# The mass of ion X

Hi Nilufar,

The number for your input file is **11**: ion X is boron-11. Here is how to get it from the curves, so that you can check me and do the next one yourself.

The calculation follows ions that enter amorphous silicon head-on at 10 keV. It tracks $D$, the mean cosine of the angle between an ion's motion and the inward direction. $D=1$ means straight in; $D=0$ means that, on average, no forward direction is left.

Two things slow the ion. Collisions with silicon nuclei take a constant energy per nanometre and also turn the ion. Electrons take energy in proportion to the ion's speed, so to $\sqrt E$, where $E$ is its energy, but in this model they leave the direction alone. For a given energy lost in a small-angle nuclear collision, a light ion is turned more than a heavy one. The ratio $M_2/M_1$, silicon mass over ion mass, therefore controls how fast direction is lost as the ion slows. With these two stopping laws the result is a power law:

$$D=\left(\frac{w}{w_0}\right)^{M_2/M_1},\qquad w=\frac{\sqrt E}{S(E)}.$$

Here $S$ is the ion's total energy loss per length of path, and $w_0$ is the value of $w$ at the start. On logarithmic axes a power law is a straight line, and its slope is the exponent. That makes panel (c) the one to use.

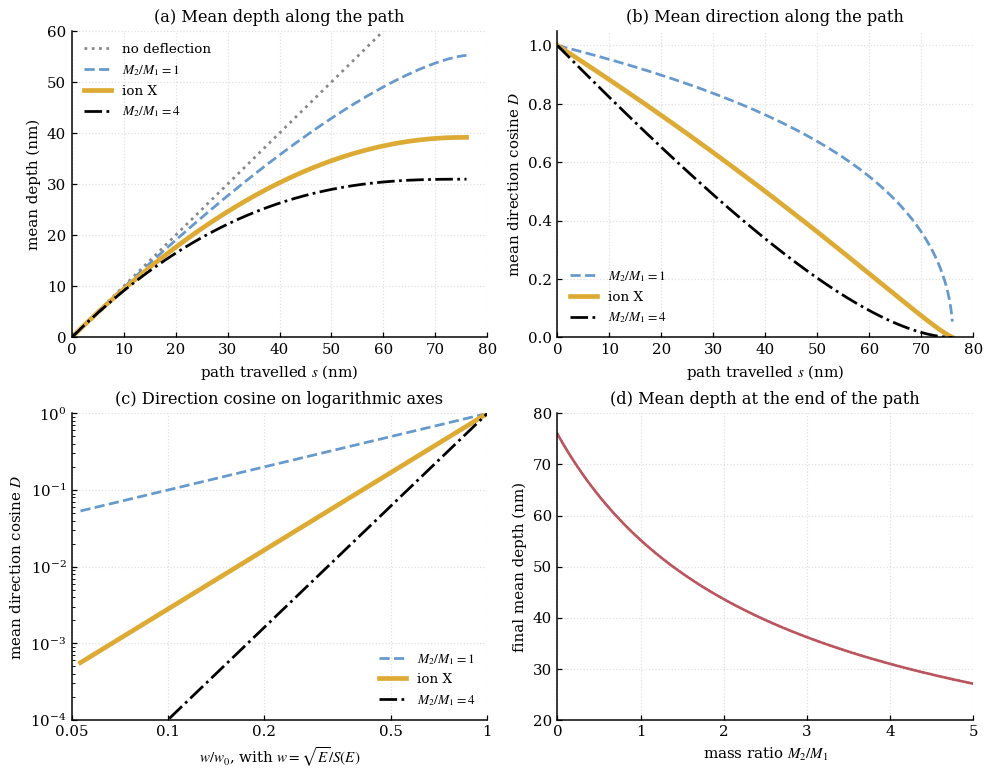

**Reading the mass**

All three lines in panel (c) start at the top right corner. Move left to the vertical grid line at $w/w_0=0.1$, a factor of ten down. The number of decades a line has fallen by then is its mass ratio. Test this on the two labelled lines: the blue dashed one has dropped one decade, the black one four.

Now do the same for the yellow line. Carry its height across to the small ticks on the left axis, call the value $D_{0.1}$, and put it into

$$M_1=\frac{28.1}{-\log_{10}D_{0.1}},$$

where 28.1 is the atomic mass of silicon. I get 11.0.

Is that sharp enough to separate neighbouring masses? Run the formula backwards. An ion of mass 10 would cross the grid line at about $1.5\times10^{-3}$, and one of mass 12 at about $4.6\times10^{-3}$. The yellow line passes clearly between them. One mass unit either way changes the height by a factor of at least 1.6, while a 10% error in reading the height moves the mass by only about 0.2. So the plot separates boron-11 from boron-10 as well as from carbon-12.

**A second reading**

Find where the yellow curve ends in panel (a). Take that depth to the vertical axis of panel (d), go across to the red curve, and drop down to the mass ratio. It should agree with your count of decades.

This route is less sharp. Near that point, a 1 nm error in depth shifts the mass by about 0.6, more than half the distance to the next candidate. Both panels come from the same model, so this checks your reading, not the physics.

**Why I didn't use panel (b)**

The yellow curve there is almost a straight line, which looks like a clue to the mass. It is one, but only if you also know what the electrons are doing.

Suppose the nuclei did all the slowing, at a constant rate. The energy would then fall linearly along the path, and $w$ would be proportional to $\sqrt E$. This gives

$$D=\left(\frac{E}{E_0}\right)^{M_2/(2M_1)},$$

with $E_0$ the starting energy. $D$ would fall in a straight line for a mass ratio of exactly 2, which means an ion of mass 14: nitrogen.

In this calculation, though, electrons take 65 of the 155 eV lost per nanometre at the start. That part of the slowing turns nobody around, so early in the path an ion with ratio 2 would keep its direction too well, and its curve would bulge above a straight line. It takes a lighter ion, more easily turned, to bring the curve back to nearly straight. The same shape can thus mean nitrogen without electronic stopping or boron with it. Panel (c) separates the two cases: when electronic stopping is proportional to $\sqrt E$, the $S$ inside $w$ accounts for it exactly, and the slope depends on the mass ratio alone.

**Before you reuse this**

The slope gives only a ratio; the 11 comes from knowing that the target is silicon. The recipe also relies on the model's small-angle collisions, smooth energy loss and both stopping laws: constant for the nuclei, proportional to $\sqrt E$ for the electrons. With a different electronic law, $D$ would not be a power of $w$, and the slope would no longer be the mass ratio. Don't apply the recipe to trajectories from a full collision code either. The depths in (a) and (d) also leave out the surface, and they are not predictions for a real implant.

For your rerun of this model, set the ion mass to 11 and keep both stopping terms as they are. Then plot the new $D$ against $w/w_0$: it should lie on top of the yellow line all the way down.

Best,
Tomasi